## Indentation depth of a pad-embedded abrasive

**Lecturer:** The depth on your sheet, $\delta = dH_p/(8H_w)$, is wrong. State the model first, so that we can separate its premises from the slip.

**Student:** A rigid sphere of diameter $d$ sits at rest between a pad and a much harder film. The pad yields fully. It touches the whole upper half of the sphere, down to the equator, and exerts no vertical force below it. The film yields under a spherical cap of depth $\delta$, measured from its undisturbed flat surface, and the edge of the contact lies in that surface.

**Lecturer:** And the hardness?

**Student:** Vertical force divided by projected contact area, a constant for each solid: $H_p$ for the pad, $H_w$ for the film. No other vertical forces act on the sphere.

**Lecturer:** Now the numbers. We model a silica abrasive on thermal silicon dioxide under a polyurethane pad. The sphere has $d =$ 100 nm. The hardnesses are assumed: $H_p =$ 50 MPa and $H_w =$ 10 GPa. The depths we get therefore belong to this model.

### The wrong attempt

**Lecturer:** Read out your lines. Everyone should know that this attempt ends in a wrong answer.

**Student:** Under protest.

1. The pad presses on the full cross-section of the sphere:
$$F = H_p\,\frac{\pi d^2}{4}.$$

2. Pythagoras gives the radius $a$ of the contact circle in the film:
$$a^2 = d^2-(d-\delta)^2 = 2d\delta-\delta^2 .$$

3. For $\delta \ll d$ the projected contact area is
$$A = \pi a^2 \approx 2\pi d\,\delta .$$

4. The forces balance, $H_w A = F$, so
$$\delta_{\text{wrong}} = \frac{d\,H_p}{8H_w}.$$

In our model that makes 0.0625 nm. The units are right, a harder film gives a shallower dent, and a harder pad gives a deeper one. What is there to object to?

### The symptom

**Lecturer:** Those checks cannot detect a wrong numerical factor. Push the sphere in up to its equator, $\delta = d/2$. What does line 2 give for the contact circle?

**Student:** $a^2 = d^2 - d^2/4 = 3d^2/4$, so $a = \sqrt{3}\,d/2$.

**Lecturer:** And the radius of the sphere?

**Student:** $d/2$. The contact circle would be wider than the sphere. But that is unfair: I never go that deep. My formula is for shallow dents.

**Lecturer:** Line 3 is for shallow dents. Line 2 is plain geometry and has to hold for every depth up to the equator. The factor 2 in your shallow area comes from the term $2d\delta$ in line 2. If line 2 describes the wrong sphere, line 3 inherits the error.

### The faulty line

**Student:** Then which sphere does line 2 describe?

**Lecturer:** One of radius $d$. Draw the right triangle in words. Its hypotenuse runs from the centre of the sphere to the edge of the contact. How long is it?

**Student:** One radius, so $d/2$. I wrote $d$.

**Lecturer:** And the vertical leg runs from the centre down to the undisturbed film surface. Its length is $d/2-\delta$, where you wrote $d-\delta$. Line 2 is the faulty line. Line 1 uses the diameter correctly, so your balance compares the pad force on one sphere with the film force on another, twice as large.

### The mended derivation

**Student:** Line 1 stays. Line 2 becomes
$$a^2=\left(\frac d2\right)^2-\left(\frac d2-\delta\right)^2=d\delta-\delta^2 .$$
At $\delta=d/2$ this gives $a=d/2$, as it should. For $\delta\ll d$ the area is
$$A\approx\pi d\,\delta ,$$
and the balance reads
$$H_w\,\pi d\,\delta = H_p\,\frac{\pi d^2}{4}
\quad\Longrightarrow\quad
\boxed{\delta=\frac{d\,H_p}{4H_w}} .$$

That makes 0.125 nm. But you let me drop $\delta^2$. How do I know that this does not cost another factor?

**Lecturer:** Keep it and see. The full balance is
$$\delta^2-d\,\delta+\frac{d^2H_p}{4H_w}=0 .$$
We need the root that goes to zero with $H_p$, because a pad that cannot push makes no dent:
$$\delta_{\text{full}}=\frac d2\left(1-\sqrt{1-\frac{H_p}{H_w}}\right).$$
For $H_p\ll H_w$ the square root is $1-H_p/(2H_w)$ to first order, and the boxed result returns. In our model the full root is 0.12516 nm, and the shallow result falls short of it by 0.125 %.

**Student:** Can I test the full root without trusting the algebra?

**Lecturer:** Set $H_p=H_w$. Equal hardnesses and equal forces require equal projected areas. The pad covers the full cross-section, so the film must reach the equator too. The root gives $\delta_{\text{full}}=d/2$, which agrees.

### The size of the error

**Student:** Fine, I lost a factor of two. But we assumed the hardnesses. If I change $H_w$, the depth moves as well, so why fuss?

**Lecturer:** Because a change of hardness moves both formulas together. Their ratio is
$$\frac{\delta_{\text{wrong}}}{\delta}=\frac{dH_p/(8H_w)}{dH_p/(4H_w)}=\frac12 ,$$
with no hardness left in it. No choice of $H_p$ and $H_w$ repairs the slip.

Compare both depth formulas with the full root, plotted against $H_p/H_w$ for a sphere of fixed diameter $d =$ 100 nm. The mended line follows the full root at small hardness ratios and falls below it as the ratio grows. The wrong line has half the slope of the mended one, so it misses the full root even for shallow dents.

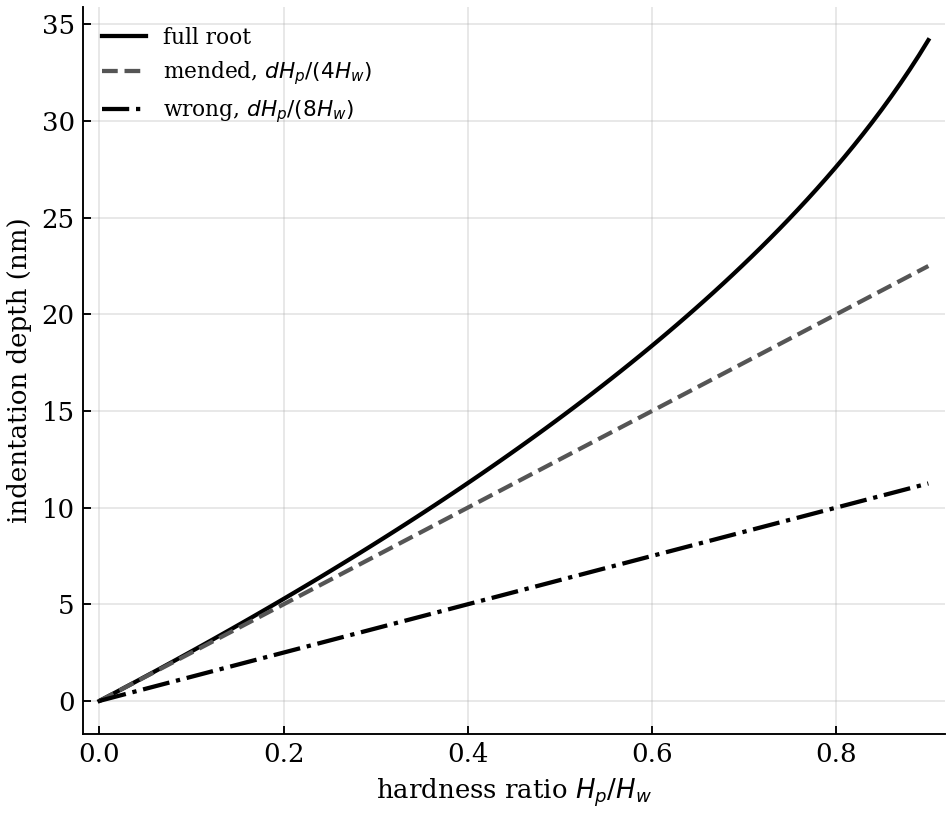

| Quantity | Wrong attempt | Mended |
|---|---:|---:|
| Shallow contact area | $2\pi d\delta$ | $\pi d\delta$ |
| Depth formula | $dH_p/(8H_w)$ | $dH_p/(4H_w)$ |
| Depth in the model (nm) | 0.0625 | 0.125 |

Your depth is too small by 0.0625 nm, which is half of the mended value.

**Student:** Suppose the sphere does sit at my depth. What would go wrong physically?

**Lecturer:** Compare the forces, with the correct area. The pad pushes down with 393 nN. At your depth the film pushes back with $H_w\pi d\,\delta_{\text{wrong}}$, which is 196 nN. Half of the load is unsupported, so the sphere sinks further, until $\delta$ has doubled.

**Student:** And if I go on to the volume of the dent?

**Lecturer:** Then the error grows. Add up the circular slices of the cap, with $z$ the height above its lowest point:
$$V=\int_0^\delta \pi\,(dz-z^2)\,\mathrm dz=\pi\left(\frac{d\delta^2}{2}-\frac{\delta^3}{3}\right)\approx\frac{\pi d\,\delta^2}{2}
\qquad(\delta\ll d).$$
The volume goes as $\delta^2$, so half the depth leaves a quarter of the volume: 0.614 nm³ where the mended depth gives 2.45 nm³.

**Student:** So I either write the contact area as $2\pi r\delta$ with the radius $r$, or as $\pi d\delta$ with the diameter, and I never mix the two.

**Lecturer:** Yes. With $r=d/2$ they are the same area, and both lead to $\delta=dH_p/(4H_w)$.